Pressure and biaxial strain in vacancy-mediated interdiffusion: margin comments

The question. A (001) film of Si0.3Ge0.7 with a free top surface is compressed in its plane and interdiffuses by vacancies at 700 °C. Let R be the interdiffusion coefficient D divided by its value in the unstressed film with the same defect. In which direction, and how far, does R move when one of these changes is made?

(a) The strain is halved.
(b) A hydrostatic pressure is added.
(c) The activation volume is doubled.
(d) Interstitials replace the vacancies.
(e) Dislocations replace the surface as the source of vacancies.

The film is a model alloy on the diamond lattice. Its assumed parameters are the atomic volume Ω = 0.022 nm³, the biaxial modulus Y = 150 GPa, the strain ε₀ = −0.01 and the activation volume V* = 0.3 Ω. All numerical results belong to this model.

On the signs. Stress and strain are positive in tension, the pressure p is positive in compression, and z lies along [001]. The symbol ε is the in-plane elastic strain at p = 0. With zero normal stress, Hooke's law for a cubic crystal gives a normal strain −2C₁₂ε/C₁₁ and an in-plane stress Yε, where Y = C₁₁ + C₁₂ − 2C₁₂²/C₁₁. The thick cubic substrate is given the same bulk modulus as the film, so pressure shrinks both alike. The stress in the film is then

S = diag(Yε − p, Yε − p, −p).  (1)

At fixed temperature T, with k the Boltzmann constant, the two response coefficients are

V* = −kT ∂lnD/∂p,  Q′ = −kT ∂lnD/∂ε.  (2)

A positive Q′ means that in-plane compression speeds diffusion.

On which D is meant. D governs the decay of a small composition ripple along z, with depth counted in lattice planes so that the jump length drops out. It is a kinetic factor times the curvature of the free energy with respect to the Ge fraction c. Take the elastic constants independent of c, and ε linear in c with slope η. The elastic energy density Yε² then adds 2Yη² to the curvature whatever the mean strain, and the work of the pressure, linear in c, adds nothing. Mean strain and pressure therefore act through the kinetic factor.

Take one kind of defect, dilute and in equilibrium with its source, and let stress change the jump rates of Si and Ge by the same factor. The kinetic factor is then proportional to exp(−G/kT), where G is the free energy of formation plus migration.

On why a volume becomes a tensor. Creating a defect and raising it to its saddle point strains a crystal of volume U by Vij/U, which defines the tensor V. The stress does the work Σ Sij Vij, and G falls by that amount. To first order in stress, the premise of all that follows,

ln R = [Yε(Vxx + Vyy) − p(Vxx + Vyy + Vzz)]/kT.  (3)

Clamping by the substrate gives the same work term. The defect lowers the mean in-plane elastic strain by (Vxx + Vyy)/(2U), so the stored energy UYε² changes by −Yε(Vxx + Vyy).

Equations (2) and (3) give V* = Vxx + Vyy + Vzz and Q′ = −Y(Vxx + Vyy). Hence

V* + (3/2)Q′/Y = Vzz − (Vxx + Vyy)/2.  (4)

The factor 3/2 is the one that removes any isotropic part of V.

On where Ω comes from. Making a vacancy moves an atom to the surface and adds a lattice site (s = +1). Making an interstitial takes an atom from the surface and removes a site (s = −1). Surface layers change the thickness of the film at fixed area, so the site contributes sΩ to Vzz. The remainder, the relaxation around the defect plus the distortion at the saddle point, is taken to be isotropic with total volume W:

V = diag(W/3, W/3, W/3 + sΩ),  V* = W + sΩ.

W cancels in (4), leaving

V* + (3/2)Q′/Y = +Ω for vacancies, −Ω for interstitials.  (5)

On the word "isotropic". Equal diagonal entries in the remainder suffice, because off-diagonal entries do no work against (1). A distortion with axial symmetry about a bond of unit vector u has the form Aδij + Buiuj. Every ⟨111⟩ bond has ux² = uy² = uz² = 1/3, so a vacancy jump with this symmetry obeys (5) for any A and B.

On the starting state. Let P = −(2/3)Yε be the mean pressure of the biaxial stress. Equation (5) gives Q′ = (2/3)Y(sΩ − V*), and (3) becomes

ln R = [P(sΩ − V*) − pV*]/kT.  (6)

The model vacancy has V* < Ω, so W is negative. The in-plane compression does positive work as the lattice contracts, while the added site meets no normal stress. Diffusion should therefore be enhanced. With kT = 83.9 meV and P = 1 GPa, the calculation gives Q′ = 9.61 eV per unit strain and a starting value R₀ = 3.15.

Treating P as a hydrostatic pressure would give exp(−PV*/kT) = 0.612, the wrong direction. That estimate charges the work PΩ for a site that is added at no mechanical cost.

On change (a), half the strain. Reasoning: ln R is proportional to ε, so D falls and R becomes the square root of R₀. Calculation: R = 1.77, and D is multiplied by 0.564. Carrying the change on to an equal tensile strain gives R = 1/R₀ = 0.318.

On change (b), a pressure p = 0.5 GPa. Reasoning: pressure also loads the top face. The added site now costs pΩ and the contraction returns p(Ω − V*), a net cost pV*, so D falls. Since p < P and V* < Ω − V*, this cost is below the gain P(Ω − V*) from the strain, and R stays above 1. Calculation: D is multiplied by exp(−pV*/kT) = 0.782, giving R = 2.46. The two compressions cancel at p = P(Ω − V*)/V* = 2.33 GPa.

On change (c), twice the activation volume. Reasoning: the two terms on the left of (5) have a fixed sum, so a larger V* means a smaller Q′. The doubled value is still below Ω, so a weaker enhancement survives. Calculation: Q′ falls by 4.12 eV to 5.49 eV, and R = 1.93. The strain effect vanishes at V* = Ω, where W = 0, and a vacancy with V* > Ω is slowed by compression. The sign of Q′ by itself therefore does not identify the defect.

On change (d), interstitials with the same V*. Reasoning: now W = V* + Ω is positive, and the lattice swells against the compression, so R drops below 1. Because Ω + V* exceeds Ω − V*, the slowing is stronger than the original enhancement. Calculation: Q′ falls by (4/3)YΩ = 27.5 eV to −17.9 eV, and R = 0.119. The two defects have the same pressure response here and opposite strain responses, and the combination (5) tells them apart.

On change (e), an internal source. Let the surface supply no sites, and let the vacancies equilibrate with straight edge dislocations whose Burgers vectors lie in the film plane. The strain is taken to stay at ε₀ while they climb. Each displaced atom now extends an extra half-plane, which moves Ω from Vzz to Vxx + Vyy.

Reasoning: the trace of V is unchanged, so the pressure response is too. Each new site, however, pushes against the in-plane stress at a cost Y|ε₀|Ω = (3/2)PΩ. This exceeds the gain P(Ω − V*), so the enhancement turns into a slowing.

Calculation: equation (4) now gives V* + (3/2)Q′/Y = −Ω/2. Q′ falls by YΩ = 20.6 eV to −11.0 eV, and R = 0.270, which is 0.0858 times R₀. With the defect, the strain and V* all unchanged, moving the source from the free surface to these dislocations reverses the sign of the strain effect.

The starting film is compared with changes (b) to (e) by plotting R against the strain ε at 700 °C, with V* = 0.3 Ω except in (c), and with no pressure except p = 0.5 GPa in (b). On the logarithmic scale each case is a straight line of slope −Q′/kT, and change (a) is a move along the starting line from ε₀ halfway to zero strain. Pressure lowers that line without tilting it, doubling V* makes it less steep, and interstitials or a dislocation source reverse its slope.

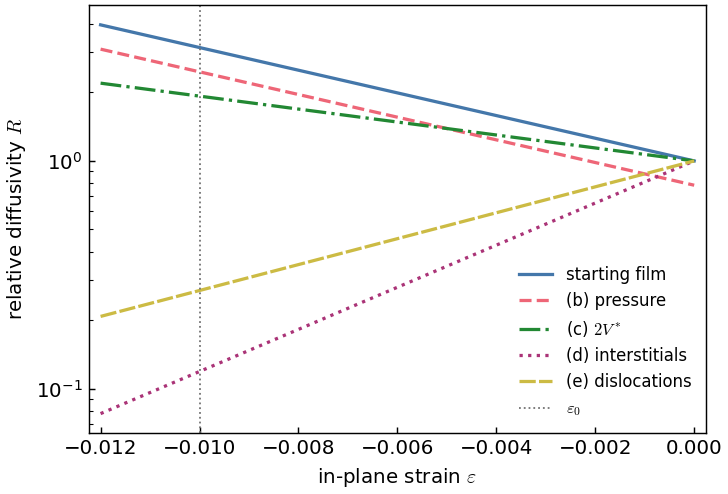

